# Contact doping and layer thickness for a GaAs tunnel diode without impact ionization

Suppose electrons must tunnel through a p-i-n diode without arriving with enough energy to create new electron-hole pairs. The field in the intrinsic layer is fixed at 2 MV/cm. What remains to be chosen is the doping $N$ of each contact and the layer thickness $d$. The figure shows $d=100$ Å with equal doping on both sides. The band edges follow from electrostatics, with each depleted region treated as fully ionized and sharply bounded.

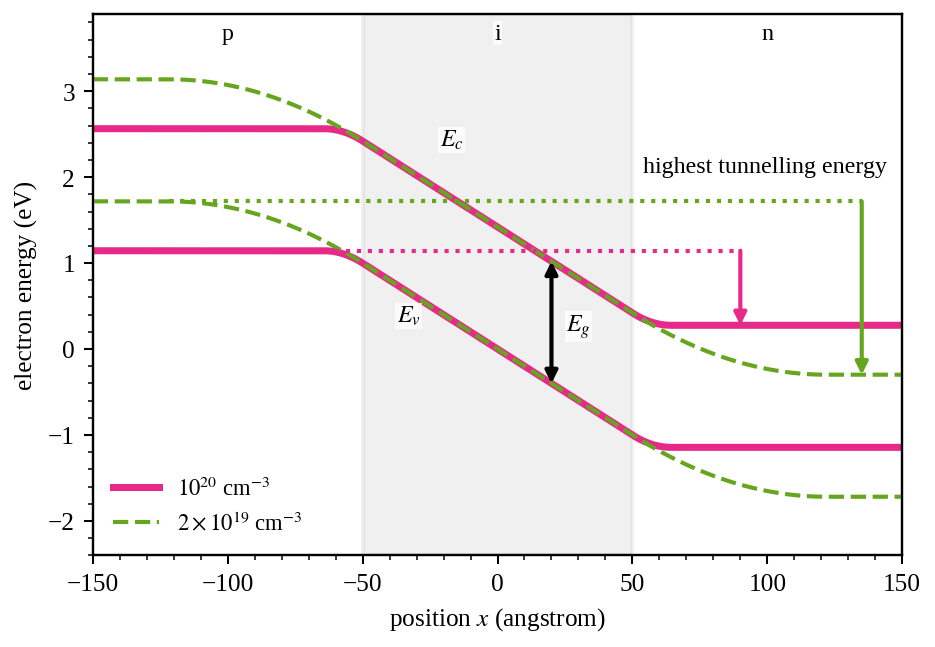

**The straight part.** The slope of a band edge is the force on an electron. In the grey layer there is almost no charge, so the force $F=0.02$ eV/Å is constant and the edges are straight. Both diodes have the same field there, and their curves coincide.

**The bends.** The field can end only on charge, which the ionized dopants supply. A contact must therefore be depleted over a width

$$w=\frac{\varepsilon F}{eN},$$

where $\varepsilon$ is the permittivity and $e$ the elementary charge. The field falls linearly to zero across $w$, so the edge bends as a parabola and changes by $Fw/2$. For a relative permittivity of 13, $w$ is about 14 Å at $10^{20}$ cm$^{-3}$ and 72 Å at $2\times10^{19}$ cm$^{-3}$.

**The arrows.** Elastic tunnelling keeps the energy constant, hence the horizontal dotted lines. An electron from the top of the p-side valence band ends up above the n-side conduction edge by

$$W=F\left(d+\frac{w_p+w_n}{2}\right)-E_g,$$

with $w_p$ and $w_n$ the two depletion widths and $E_g=1.42$ eV the gap. This is the length of the coloured arrow, and the most that a tunnelled electron can release as kinetic energy.

**The choice.** Creating a pair costs at least $E_g$, the length of the black arrow. Only the solid diode meets the requirement, but its n contact is unrealistic: acceptors in GaAs can reach $10^{20}$ cm$^{-3}$, whereas active donors usually saturate at about 1–3 × $10^{19}$ cm$^{-3}$.

So combine the solid p side with the dashed n side. From the upper dotted line's magenta counterpart at 1.14 eV down to the dashed $E_c$ at −0.30 eV is $W=1.44$ eV, just too much. The remedy is a thinner layer: at fixed field, each ångström removed lowers $W$ by 0.02 eV. The limit $W=E_g$ lies at $d\approx99$ Å. Stay above $E_g/F=71$ Å, however, so that a tunnelling path still fits inside the full field.

A layer of 80 Å satisfies both conditions and gives $W\approx1.04$ eV, 0.38 eV below the gap. Some of this margin is needed: heavy doping narrows the gap, which both raises $W$ and lowers the cost of a pair.

The rule protects against tunnelled electrons only. One that enters from the p-side conduction band rides down the whole step in $E_c$, here about 2.5 eV.